\section*{Composition of a GeTe--Sb$_2$Te$_3$ supercycle}

\textbf{Student.} An atomic layer deposition supercycle that alternates GeTe cycles with Sb$_2$Te$_3$ cycles has two cycle numbers, and I may choose both freely. Why should I not be able to reach whatever tellurium content I want?

\textbf{Lecturer.} Because each kind of cycle brings its own tellurium along. We shall prove that the Te atom fraction lies between $1/2$ and $3/5$ for every cycle ratio. Here a cycle means one complete sequence of precursor doses and purges, and we use four premises.

\begin{enumerate}
\item \emph{Sequence.} A supercycle consists of $n_1$ cycles of type 1 followed by $n_2$ cycles of type 2, where $n_1$ and $n_2$ are positive integers. The film consists of $M$ complete supercycles and is laterally uniform on a flat substrate, whose atoms are not counted.
\item \emph{Stoichiometry.} A cycle of type 1 adds Ge and Te in the ratio $1:1$. A cycle of type 2 adds Sb and Te in the ratio $2:3$. Neither leaves another element in the film.
\item \emph{Independence.} Each cycle of type 1 adds $g_1>0$ formula units of GeTe per unit area, and each cycle of type 2 adds $g_2>0$ formula units of Sb$_2$Te$_3$ per unit area. The yields $g_1$ and $g_2$ are constants, independent of the preceding cycles and of the substrate.
\item \emph{Retention.} An atom that has been added stays in the film, although it may move within it.
\end{enumerate}

\textbf{Student.} The third premise looks redundant. If the reactions are self-limiting, is the yield of a cycle not fixed already?

\textbf{Lecturer.} Test that on a model of a self-limiting step. Let the surface offer $\sigma$ reactive sites per unit area, let a fraction $\theta$ of them be filled, and let an empty site react at a constant rate $k>0$ during a dose of duration $t$. Suppose that each filled site becomes one formula unit when the cycle is completed. Starting from $\theta=0$, we have
\begin{equation}
\frac{d\theta}{dt}=k(1-\theta),\qquad g=\sigma\theta=\sigma\left(1-e^{-kt}\right).
\label{eq:saturation}
\end{equation}
For $kt\to\infty$ the yield tends to $\sigma$, so saturation removes the dependence on the dose. But $\sigma$ belongs to the surface that the previous cycle left behind, and nothing in Eq.~\eqref{eq:saturation} makes it the same on GeTe as on Sb$_2$Te$_3$. Independence is therefore a separate premise. We shall remove it later and see which conclusions survive.

\subsection*{Counting the atoms}

\textbf{Student.} Then I grant all four for now. What do you count?

\textbf{Lecturer.} Formula units first. Let $A$ and $B$ be the numbers of GeTe and Sb$_2$Te$_3$ units deposited per unit area in the whole film. By the first premise there are $Mn_1$ cycles of type 1 and $Mn_2$ of type 2, and by the third all cycles of one type contribute equally. Hence
\begin{equation}
A=Mn_1g_1,\qquad B=Mn_2g_2,\qquad
r\equiv\frac{n_1g_1}{n_2g_2}=\frac{A}{B}.
\label{eq:r}
\end{equation}
The formula-unit ratio $r$ is positive and finite, and $M$ has cancelled from it.

Now count atoms. By the second premise, a GeTe unit supplies one Ge and one Te atom, while an Sb$_2$Te$_3$ unit supplies two Sb and three Te atoms. By the fourth, all of them are still in the film. The numbers of atoms per unit area are thus
\begin{equation}
N_{\mathrm{Ge}}=A,\qquad N_{\mathrm{Sb}}=2B,\qquad N_{\mathrm{Te}}=A+3B,
\label{eq:counts}
\end{equation}
and, since $A=rB$, their sum is $N=(2r+5)B$. Define the atom fraction of element $i$ as $x_i=N_i/N$. Dividing each numerator and the denominator by $B$ gives
\begin{equation}
x_{\mathrm{Ge}}=\frac{r}{2r+5},\qquad
x_{\mathrm{Sb}}=\frac{2}{2r+5},\qquad
x_{\mathrm{Te}}=\frac{r+3}{2r+5}.
\label{eq:fractions}
\end{equation}
The three numerators add up to $2r+5$, so the fractions sum to one. Your two cycle numbers enter through the single combination $r$, and doubling both leaves the composition unchanged.

\textbf{Student.} But if the blocks of cycles are long and the atoms stay where they land, I get a stack of GeTe and Sb$_2$Te$_3$ layers. Neither kind of layer has the composition you have written.

\textbf{Lecturer.} The $x_i$ are defined as averages over the whole film. Moving atoms within the film changes none of the counts in Eq.~\eqref{eq:counts}, so a layered stack and a fully mixed film made from it have the same $x_i$. In the same sense, a formula such as GeSb$_2$Te$_4$ will denote the overall atom ratio $1:2:4$, with no crystal structure implied.

\subsection*{The bounds}

\textbf{Student.} I can see that $x_{\mathrm{Te}}$ tends to $3/5$ as $r\to0$ and to $1/2$ as $r\to\infty$. Two limits do not make a bound, though. What prevents an overshoot in between?

\textbf{Lecturer.} Subtract each limit and look at the sign of the difference. Over a common denominator,
\begin{equation}
x_{\mathrm{Te}}-\frac12=\frac{2(r+3)-(2r+5)}{2(2r+5)}=\frac{1}{2(2r+5)},
\label{eq:lower}
\end{equation}
and
\begin{equation}
\frac35-x_{\mathrm{Te}}=\frac{3(2r+5)-5(r+3)}{5(2r+5)}=\frac{r}{5(2r+5)}.
\label{eq:upper}
\end{equation}
Both right-hand sides are positive for $r>0$. Therefore
\begin{equation}
\frac12<x_{\mathrm{Te}}<\frac35
\label{eq:window}
\end{equation}
for every pair of positive cycle numbers and every pair of positive yields. The end values belong to the two binary films, obtained by omitting one type of cycle altogether. The quotient rule also gives
\begin{equation}
\frac{dx_{\mathrm{Te}}}{dr}=\frac{(2r+5)-2(r+3)}{(2r+5)^2}=-\frac{1}{(2r+5)^2}<0,
\label{eq:slope}
\end{equation}
so the Te fraction falls monotonically from one limit to the other.

\textbf{Student.} That sign bothers me. Extra GeTe cycles add tellurium, and yet the tellurium fraction falls?

\textbf{Lecturer.} They raise $N_{\mathrm{Te}}$, but they also raise $N$. The added material is one half tellurium, while the film already contains more than one half by Eq.~\eqref{eq:lower}. The addition therefore dilutes the tellurium.

\textbf{Student.} Can I at least reach every value inside the interval?

\textbf{Lecturer.} Multiply the last of Eqs.~\eqref{eq:fractions} by $2r+5$ and collect the terms in $r$. This gives $r(2x_{\mathrm{Te}}-1)=3-5x_{\mathrm{Te}}$, so a target composition requires
\begin{equation}
r=\frac{3-5x_{\mathrm{Te}}}{2x_{\mathrm{Te}}-1},\qquad
\frac{n_1}{n_2}=r\,\frac{g_2}{g_1}.
\label{eq:inverse}
\end{equation}
Inside the interval the numerator and denominator of $r$ are both positive, and there is one solution. Outside it they have opposite signs, which would demand a negative number of cycles. Since $n_1$ and $n_2$ are integers, you hit an interior target when $rg_2/g_1$ is rational. Otherwise you can approach it as closely as you wish, because the rational numbers are dense. It follows that no narrower interval than Eq.~\eqref{eq:window} holds for all cycle ratios.

\subsection*{The pseudobinary line}

\textbf{Student.} The compositions of three elements fill a triangle: all triples $(x_{\mathrm{Ge}},x_{\mathrm{Sb}},x_{\mathrm{Te}})$ of non-negative numbers with sum one. Your fractions are nonlinear in $r$, so I would expect them to trace a curve in that triangle. Why call it a line?

\textbf{Lecturer.} Because they share one denominator. Eliminate $A$ and $B$ from Eq.~\eqref{eq:counts} to obtain $N_{\mathrm{Te}}=N_{\mathrm{Ge}}+\frac32N_{\mathrm{Sb}}$, and multiply by $2/N$:
\begin{equation}
2x_{\mathrm{Te}}=2x_{\mathrm{Ge}}+3x_{\mathrm{Sb}}.
\label{eq:line}
\end{equation}
This linear condition contains neither the cycle numbers nor the yields. Both binaries satisfy it, so it describes the straight segment that joins them in the triangle. That segment is what we call the pseudobinary line: the three elements occur in the proportions of a mixture of two components. The position along it is given by
\begin{equation}
(x_{\mathrm{Ge}},x_{\mathrm{Sb}},x_{\mathrm{Te}})
=w\left(\tfrac12,0,\tfrac12\right)+(1-w)\left(0,\tfrac25,\tfrac35\right),
\qquad w=\frac{2r}{2r+5}.
\label{eq:lever}
\end{equation}
To check this, use $1-w=5/(2r+5)$. The first component is $r/(2r+5)$, the second is $2/(2r+5)$, and the third is their required companion $(r+3)/(2r+5)$. The nonlinearity lies in how $w$ depends on $r$, while the path itself is straight.

\textbf{Student.} Then at $r=1$, with equal numbers of the two units, I should be halfway. The mean of $1/2$ and $3/5$ is $11/20$, but your formula gives $4/7$. Which is wrong?

\textbf{Lecturer.} The equal weighting. An atom fraction is a count per atom, so each component must be weighted by its share of the atoms, which for GeTe is $2r/(2r+5)=w$. One GeTe unit has two atoms and one Sb$_2$Te$_3$ unit has five. At $r=1$ the weights are therefore $2/7$ and $5/7$, and
\begin{equation}
x_{\mathrm{Te}}=\frac27\cdot\frac12+\frac57\cdot\frac35=\frac47.
\label{eq:weights}
\end{equation}
The midpoint $w=1/2$ lies at $r=5/2$.

\textbf{Student.} If tellurium moves so little along the line, a Te fraction close to the target cannot say much about whether I have the right film.

\textbf{Lecturer.} We can make that quantitative. In Eq.~\eqref{eq:line}, substitute first $x_{\mathrm{Ge}}=1-x_{\mathrm{Sb}}-x_{\mathrm{Te}}$ and then, instead, $x_{\mathrm{Sb}}=1-x_{\mathrm{Ge}}-x_{\mathrm{Te}}$. The results are $4x_{\mathrm{Te}}=2+x_{\mathrm{Sb}}$ and $5x_{\mathrm{Te}}=3-x_{\mathrm{Ge}}$, or
\begin{equation}
x_{\mathrm{Te}}=\frac12+\frac{x_{\mathrm{Sb}}}{4}=\frac35-\frac{x_{\mathrm{Ge}}}{5}.
\label{eq:linear}
\end{equation}
Between any two points of the line, then, the Ge fraction changes five times as much as the Te fraction and in the opposite direction. The Sb fraction changes four times as much and in the same direction. For a relative change of $r$, Eq.~\eqref{eq:slope} gives
\begin{equation}
\left|\frac{dx_{\mathrm{Te}}}{d\ln r}\right|=\frac{r}{(2r+5)^2}\le\frac1{40},
\label{eq:sensitivity}
\end{equation}
where the inequality follows from $(2r+5)^2-40r=(2r-5)^2\ge0$. Integrating over $\ln r$, we find that multiplying $r$ by a factor $\lambda>0$ shifts the Te fraction by at most $|\ln\lambda|/40$. By contrast, the ratio $x_{\mathrm{Ge}}/x_{\mathrm{Sb}}=r/2$ changes by the full factor $\lambda$.

The tellurium curve never leaves the narrow band between $1/2$ and $3/5$ in the plot of the three fractions of Eq.~\eqref{eq:fractions} against $r$ on a logarithmic axis, while germanium rises from nearly zero toward $1/2$ and antimony falls from nearly $2/5$ toward zero. All three curves are steepest at the midpoint $r=5/2$, and even there the Te fraction has only the slope allowed by Eq.~\eqref{eq:sensitivity}.

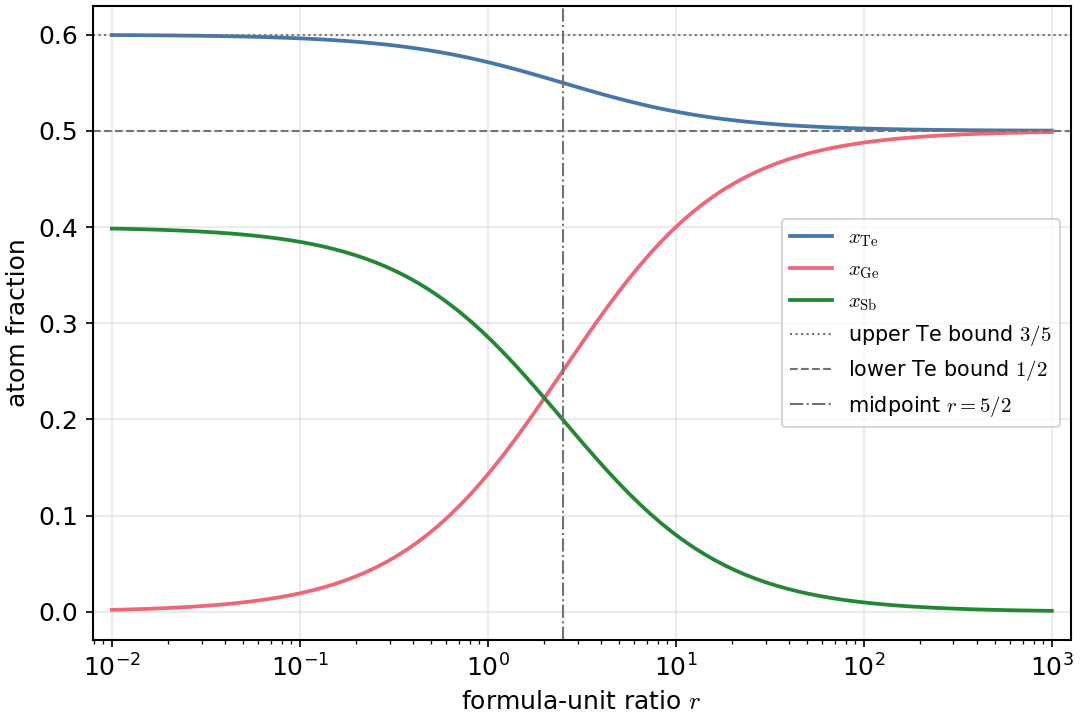

\subsection*{Yields and thicknesses}

\textbf{Student.} Suppose I know each growth per cycle as a thickness. Since $r$ is a ratio, the units cancel. May I insert the thicknesses for $g_1$ and $g_2$?

\textbf{Lecturer.} The units cancel, but the two kinds of formula unit need not occupy the same volume. To convert, add a fifth premise: a GeTe unit occupies a fixed volume $v_1$, an Sb$_2$Te$_3$ unit a fixed volume $v_2$, and these volumes add in the film. A number per area times a volume is a thickness, so the growths per cycle are $h_1=g_1v_1$ and $h_2=g_2v_2$. Substitution in Eq.~\eqref{eq:r} gives the ratio, and addition gives the film thickness $d$:
\begin{equation}
r=\frac{n_1h_1}{n_2h_2}\,\frac{v_2}{v_1},\qquad
d=M(n_1h_1+n_2h_2).
\label{eq:thickness}
\end{equation}
Your thickness ratio equals $rv_1/v_2$, which differs from $r$ unless the two volumes are equal. The fifth premise serves for this conversion; the atom fractions and their bounds were derived without it.

\subsection*{Removing premises}

\textbf{Student.} Now I withdraw the independence I granted. Suppose GeTe nucleates slowly on Sb$_2$Te$_3$, so that the first cycles of each GeTe block deposit less. Does the whole argument collapse?

\textbf{Lecturer.} Equation~\eqref{eq:r} no longer gives the deposited amounts. But Eq.~\eqref{eq:counts} used stoichiometry and retention alone, and it holds for whatever totals $A$ and $B$ the cycles deliver. As long as both are positive, Eqs.~\eqref{eq:fractions} hold with $r$ replaced by the actual ratio $\rho=A/B$, and the line and the bounds follow as before. The same reasoning covers a film stopped partway through a supercycle.

For a definite model of your delay, let the $j$th cycle of every GeTe block, including the first block, yield $g_1(1-aq^{j-1})$. Here $0<a<1$ is the fractional deficit of the first cycle, and $0<q<1$ is the factor by which the deficit shrinks from one cycle to the next. Keep the yield $g_2$ constant. Summing the geometric series gives
\begin{equation}
A=Mg_1\sum_{j=1}^{n_1}\left(1-aq^{j-1}\right)
=Mg_1\left[n_1-a\,\frac{1-q^{n_1}}{1-q}\right],
\label{eq:delaysum}
\end{equation}
and division by $B=Mn_2g_2$ gives
\begin{equation}
\rho=r\left[1-\frac{a}{n_1}\,\frac{1-q^{n_1}}{1-q}\right].
\label{eq:delay}
\end{equation}
The term subtracted in the bracket is the mean of $aq^{j-1}$ over the block. It lies between zero and one, so $0<\rho<r$, and the film moves along the line toward Sb$_2$Te$_3$. That mean decreases as the block grows longer, because each new term is smaller than all the earlier ones. Doubling both cycle numbers now raises $\rho$, whereas with independent cycles it changed nothing.

\textbf{Student.} Then I attack retention as well. Let the germanium precursor exchange with the film, leaving Ge behind and carrying Sb away. Surely that takes me off the line.

\textbf{Lecturer.} That depends on the proportions of the exchange. Take events in which three Ge atoms replace two Sb atoms while the tellurium stays. Each event changes $2N_{\mathrm{Ge}}+3N_{\mathrm{Sb}}$ by $2\cdot3-3\cdot2=0$, so Eq.~\eqref{eq:line} is preserved. After $y$ such events per unit area, with $0\le y<B$, the counts again have the form of Eq.~\eqref{eq:counts}, now with
\begin{equation}
A'=A+3y,\qquad B'=B-y,\qquad A'+3B'=A+3B.
\label{eq:exchange}
\end{equation}
The film is still on the line, at $\rho=A'/B'$. To leave the line, a process has to change $2N_{\mathrm{Te}}-2N_{\mathrm{Ge}}-3N_{\mathrm{Sb}}$ from its value of zero.

\textbf{Student.} Then I add or remove tellurium by itself.

\textbf{Lecturer.} That does change it. Return to independent cycles and add $\varepsilon B$ further Te atoms per unit area. A negative $\varepsilon$ describes a loss, and we require $\varepsilon>-(r+3)$ so that some tellurium remains. Both $N_{\mathrm{Te}}$ and $N$ change by $\varepsilon B$, which gives
\begin{equation}
x_{\mathrm{Te}}=\frac{r+3+\varepsilon}{2r+5+\varepsilon},\qquad
2x_{\mathrm{Te}}-2x_{\mathrm{Ge}}-3x_{\mathrm{Sb}}=\frac{2\varepsilon}{2r+5+\varepsilon}.
\label{eq:excess}
\end{equation}
Every nonzero $\varepsilon$ takes the film off the line. Repeating the two subtractions that gave the bounds, we obtain
\begin{equation}
x_{\mathrm{Te}}-\frac12=\frac{1+\varepsilon}{2(2r+5+\varepsilon)},\qquad
\frac35-x_{\mathrm{Te}}=\frac{r-2\varepsilon}{5(2r+5+\varepsilon)}.
\label{eq:excessbounds}
\end{equation}
The denominators are positive, so the Te fraction falls below $1/2$ for $\varepsilon<-1$ and exceeds $3/5$ for $\varepsilon>r/2$. A Te fraction outside the interval thus proves that stoichiometry or retention has been violated. A Te fraction inside it does not prove that they hold: for nonzero $\varepsilon$ between $-1$ and $r/2$, the film satisfies Eq.~\eqref{eq:window} and yet lies off the line.

\subsection*{Numerical illustration: GeSb$_2$Te$_4$}

\textbf{Student.} Let the target be GeSb$_2$Te$_4$. That is one GeTe unit plus one Sb$_2$Te$_3$ unit, so $r=1$. Why not simply alternate one cycle of each?

\textbf{Lecturer.} Because that would give $r=g_1/g_2$. Take a model process with assumed yields $g_1=0.6$~nm$^{-2}$ and $g_2=0.4$~nm$^{-2}$, and assumed formula-unit volumes $v_1=0.05$~nm$^3$ and $v_2=0.16$~nm$^3$. The cycle numbers, areal densities and thicknesses that follow are those of this model. Equation~\eqref{eq:inverse} requires $n_1/n_2=g_2/g_1=2/3$, and the smallest integers that satisfy it are $n_1=2$ and $n_2=3$.

Each supercycle then deposits 1.2 formula units per nm$^2$ of each compound. After $M=100$ supercycles, Eq.~\eqref{eq:counts} gives 120 Ge atoms, 240 Sb atoms and 480 Te atoms per nm$^2$, in the ratio $1:2:4$. The fractions are
\begin{equation}
x_{\mathrm{Ge}}=\frac17\approx 0.1429,\qquad
x_{\mathrm{Sb}}=\frac27\approx 0.2857,\qquad
x_{\mathrm{Te}}=\frac47\approx 0.5714.
\label{eq:numbers}
\end{equation}
The Te fraction lies 0.0714 above the lower bound and 0.0286 below the upper one.

The growths per cycle are $h_1=0.030$~nm and $h_2=0.064$~nm, and the film is 25.2~nm thick. Your thickness ratio $n_1h_1/(n_2h_2)$ is 0.3125. Inserted in place of $r$, it would have predicted a Te fraction of 0.5889 for a film that has $4/7$.

\textbf{Student.} And if I run this same recipe with my nucleation delay?

\textbf{Lecturer.} With assumed values $a=0.5$ and $q=0.5$, Eq.~\eqref{eq:delay} gives $\rho=0.625$. The Ge fraction drops by 0.0429 to 0.1000, while the Te fraction rises by one fifth of that amount, 0.0086, to 0.5800. This shift respects the limit $|\ln(\rho/r)|/40=0.0118$ that follows from Eq.~\eqref{eq:sensitivity}. The delayed film misses GeSb$_2$Te$_4$, but it stays on the pseudobinary line, with its Te fraction between $1/2$ and $3/5$.